Dear colleague,

The best lateral position of the depletion region in your silicon rib follows from a model with two basis functions. It reduces the placement of the junction to finding the long axis of a 2 × 2 matrix, and the long axis has a closed form.

**Premises and conventions**

The rib occupies $-w/2<x<w/2$, and the guided intensity across it is taken as

$$g(x)=\cos^2\frac{\pi x}{w},$$

with no intensity outside. Holes fill the rib to the left of the p edge $x_p$, at density $N_A$. Electrons fill it to the right of the n edge $x_n$, at density $N_D$. Between the edges there are no carriers. With depletion width $W$ and centre $x_c$,

$$x_p=x_c-\frac W2,\qquad x_n=x_c+\frac W2,\qquad 0<W<\frac w2 .$$

Both edges must lie inside the rib. Carriers lower the refractive index linearly, $\delta n=-A_h p-A_e n$, where $p$ and $n$ are the hole and electron densities and $A_h,A_e>0$. I call the carrier with the larger coefficient the stronger one.

To first order in $\delta n$, the effective index changes by

$$\delta n_{\rm eff}=\frac{2\eta}{w}\int_{-w/2}^{w/2}\delta n(x)\,g(x)\,dx .$$

The dimensionless factor $\eta$ holds the vertical overlap and the waveguide's response to an index change, and it is taken as independent of $x_c$. The phase is $\Phi=2\pi L n_{\rm eff}/\lambda$ for length $L$ and vacuum wavelength $\lambda$, counted positive when the optical path grows.

**Phase per charge**

Let a small increase in reverse bias remove $\sigma$ holes and $\sigma$ electrons per unit junction area. The p edge then moves left by $\sigma/N_A$ and the n edge moves right by $\sigma/N_D$. Each density cancels against its own displacement, so to first order in $\sigma$

$$\delta\Phi=\frac{4\pi\eta L}{\lambda w}\,\sigma\,S,\qquad S=A_h\,g(x_p)+A_e\,g(x_n).$$

The quantity to maximise is $S$, at fixed $W$, by choice of $x_c$. Dividing $\delta\Phi$ by the removed charge $q\sigma$ per area, with $q$ the elementary charge, gives the phase per charge.

**The two-function model**

Define

$$u=\frac{\pi x_c}{w},\qquad \alpha=\frac{\pi W}{w},\qquad r=\frac{A_h-A_e}{A_h+A_e}.$$

Measure position from the centre of the depletion region, $\xi=x-x_c$. The mode amplitude, whose square is the intensity, becomes

$$\cos\frac{\pi(\xi+x_c)}{w}=\cos u\,\cos\frac{\pi\xi}{w}+\sin u\left(-\sin\frac{\pi\xi}{w}\right).$$

Moving the junction therefore rotates the unit vector $v=(\cos u,\sin u)^T$ in the space of two basis functions. One function would not do: its normalised real coefficient could be $+1$ or $-1$, and both give the same intensity, so there would be no position to choose.

At the p edge, $\xi=-W/2$, the basis functions have the values $(\cos\frac\alpha2,\sin\frac\alpha2)$. At the n edge, $\xi=+W/2$, they have the values $(\cos\frac\alpha2,-\sin\frac\alpha2)$. Squaring the two amplitudes and weighting them with $A_h$ and $A_e$ gives

$$s\equiv\frac{S}{A_h+A_e}=v^T m\,v,\qquad
m=\frac12\begin{pmatrix}1+\cos\alpha & r\sin\alpha\\ r\sin\alpha & 1-\cos\alpha\end{pmatrix}.$$

The largest value of $v^Tmv$ over unit vectors is the larger eigenvalue of $m$, and the best $v$ is its eigenvector. Written out,

$$s=\tfrac12\left[1+\cos\alpha\cos2u+r\sin\alpha\sin2u\right]
=\tfrac12\left[1+\rho\cos(2u-2u_*)\right],$$

where

$$\rho=\sqrt{\cos^2\alpha+r^2\sin^2\alpha},\qquad \rho\cos2u_*=\cos\alpha,\qquad \rho\sin2u_*=r\sin\alpha .$$

The eigenvalues are $(1\pm\rho)/2$. Since $W<w/2$ makes $\cos\alpha$ positive, $2u_*$ lies between $-\pi/2$ and $\pi/2$, and the optimum $x_*=wu_*/\pi$ obeys

$$\boxed{\tan\frac{2\pi x_*}{w}=\frac{A_h-A_e}{A_h+A_e}\,\tan\frac{\pi W}{w}}$$

For $A_h>A_e$ we have $0<r<1$, so $0<\tan2u_*<\tan\alpha$ and hence $0<x_*<W/2$. The p edge is then at distance $W/2-x_*$ from the mode centre and the n edge at distance $W/2+x_*$. The hole edge, which belongs to the stronger carrier, is nearer. Both edges are inside the rib, because $x_*+W/2<W<w/2$. If electrons are the stronger carrier, $r$ and $x_*$ change sign and the n edge is nearer.

**Numbers for your rib**

Take $w=$ 400 nm, $\lambda=$ 1310 nm and $L=$ 1 mm. Let the doping be $N_A=$ 5 × 10¹⁷ cm$^{-3}$ and $N_D=$ 10¹⁸ cm$^{-3}$, with a total junction potential, built-in plus reverse bias, of $V_j=$ 2 V. For an abrupt junction with these uniform densities,

$$W=\sqrt{\frac{2\varepsilon_r\varepsilon_0V_j}{q}\left(\frac1{N_A}+\frac1{N_D}\right)} .$$

With the static dielectric constant of silicon $\varepsilon_r=$ 11.7 (compiled value, 300 K, Ioffe Institute), this gives $W=$ 88.1 nm, which satisfies $W<w/2$.

For the optical part I use assumed coefficients $A_h=$ 3 × 10⁻²¹ cm$^3$ and $A_e=$ 10⁻²¹ cm$^3$, and an assumed $\eta=$ 0.8. The optical results below therefore belong to the model. They give $r=$ 0.500 and $\alpha=$ 0.692 rad. The matrix has diagonal elements 0.885 and 0.115, and off-diagonal element 0.159. Its eigenvalues are 0.917 and 0.0832. The eigenvector of the larger one lies at $u_*=$ 0.196 rad, so

$x_*=$ 25.0 nm.

The table compares this position with a centred depletion region and with the same offset applied in the wrong direction. The phase is that for removing $\sigma=$ 10¹¹ cm$^{-2}$ of each carrier, to first order.

| Quantity | Wrong direction | Centred | Optimum |
|---|---:|---:|---:|
| Centre $x_c$ (nm) | −25.0 | 0 | 25.0 |
| p edge (nm) | −69.0 | −44.0 | −19.0 |
| n edge (nm) | 19.0 | 44.0 | 69.0 |
| $s$ | 0.795 | 0.885 | 0.917 |
| Phase (rad) | 0.0610 | 0.0679 | 0.0704 |

The optimum yields 3.58 % more phase per charge than the centred region. It yields 15.4 % more than the region displaced the wrong way.

**Where to put the doping boundary**

The centre of the depletion region is not the doping boundary $x_j$ when the two densities differ. Charge neutrality, $N_A(x_j-x_p)=N_D(x_n-x_j)$, gives

$$x_j=x_c+\frac W2\,\frac{N_D-N_A}{N_D+N_A}.$$

For the optimum above, the boundary belongs at $x_j=$ 39.7 nm, on the positive side of the mode centre. This position is for the stated $V_j$, since $W$ depends on the potential.

The closed form also gives the cost of a misplacement $\delta$ of the whole depletion region:

$$s(x_*+\delta)=\frac{1+\rho}{2}-\rho\sin^2\frac{\pi\delta}{w}.$$

An error of 20 nm in either direction lowers the phase per charge by 2.22 % of its maximum.

The same position also maximises the phase per volt at the given operating point. The removed charge per area is $Q=qWN_AN_D/(N_A+N_D)$, and differentiating it with the formula for $W$ gives $dQ/dV_j=\varepsilon_r\varepsilon_0/W$. This does not contain $x_c$. At the optimum the model gives 0.516 rad/V for the stated length.

**Comparison with the general statement**

Now let $g$ be any even, differentiable intensity profile with $g'(x)<0$ for $0<x<w/2$. The expression $S=A_hg(x_p)+A_eg(x_n)$ still holds up to the normalisation in front of it. An interior maximum requires

$$A_h\,g'(x_p)+A_e\,g'(x_n)=0 .$$

For the cosine-squared profile this reads

$$A_h\sin(2u-\alpha)+A_e\sin(2u+\alpha)=0 .$$

Expanding the sines gives $(A_h+A_e)\sin2u\cos\alpha=(A_h-A_e)\cos2u\sin\alpha$, which is the boxed rule. The eigenvector and the general stationarity condition agree.

The direction of the offset also survives for the general profile. Reflecting the depletion region, $x_c\to-x_c$, exchanges the two intensities because $g$ is even. Therefore

$$S(x_c)-S(-x_c)=(A_h-A_e)\left[g(x_p)-g(x_n)\right].$$

Let $A_h>A_e$. At a position where $S$ is greatest, the left side cannot be negative, so $g(x_p)\ge g(x_n)$. Equality would mean $x_c=0$. But there the slope is $dS/dx_c=-(A_h-A_e)g'(W/2)>0$, so the centred position is not a maximum. Hence $g(x_p)>g(x_n)$, and the edge of the stronger carrier is nearer the mode centre.

Your numbers let us check the reflection formula. Divided by $A_h+A_e$, its right side is $r[g(x_p)-g(x_n)]=$ 0.122. The two-function model gives the difference between the last and first columns of the table as $\rho\sin^2 2u_*=$ 0.122.

A last comparison shows what the finite width does. As $W/w\to0$, the boxed rule tends to $x_*=rW/2$, which is equivalent to $A_hx_p+A_ex_n=0$: the weighted mean of the two edges sits at the mode centre. For your $W$ this limiting formula would give 22.0 nm, against 25.0 nm from the full rule. The full rule gives the larger offset whenever $0<r<1$, because $\tan$ is convex on $(0,\pi/2)$ and vanishes at zero, so $r\tan\alpha>\tan(r\alpha)$.

The plot below shows the optimum centre $x_*$ against the depletion width $W$, with $w=$ 400 nm and $r=$ 0.500 held fixed. The full rule starts along the limiting line $rW/2$ and rises above it as the depletion region widens. Towards $W=w/2$ it approaches the line $x_*=W/2$, on which the p edge would sit at the mode centre.

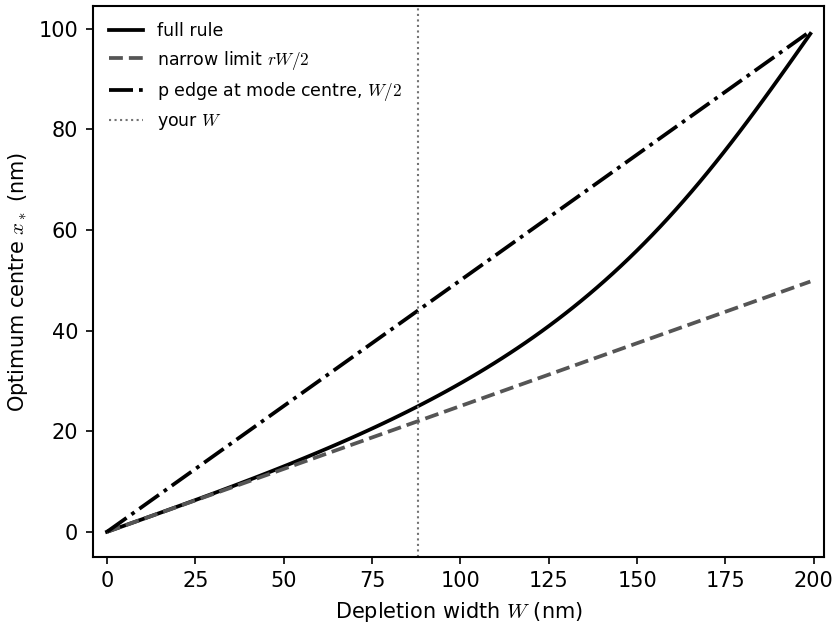

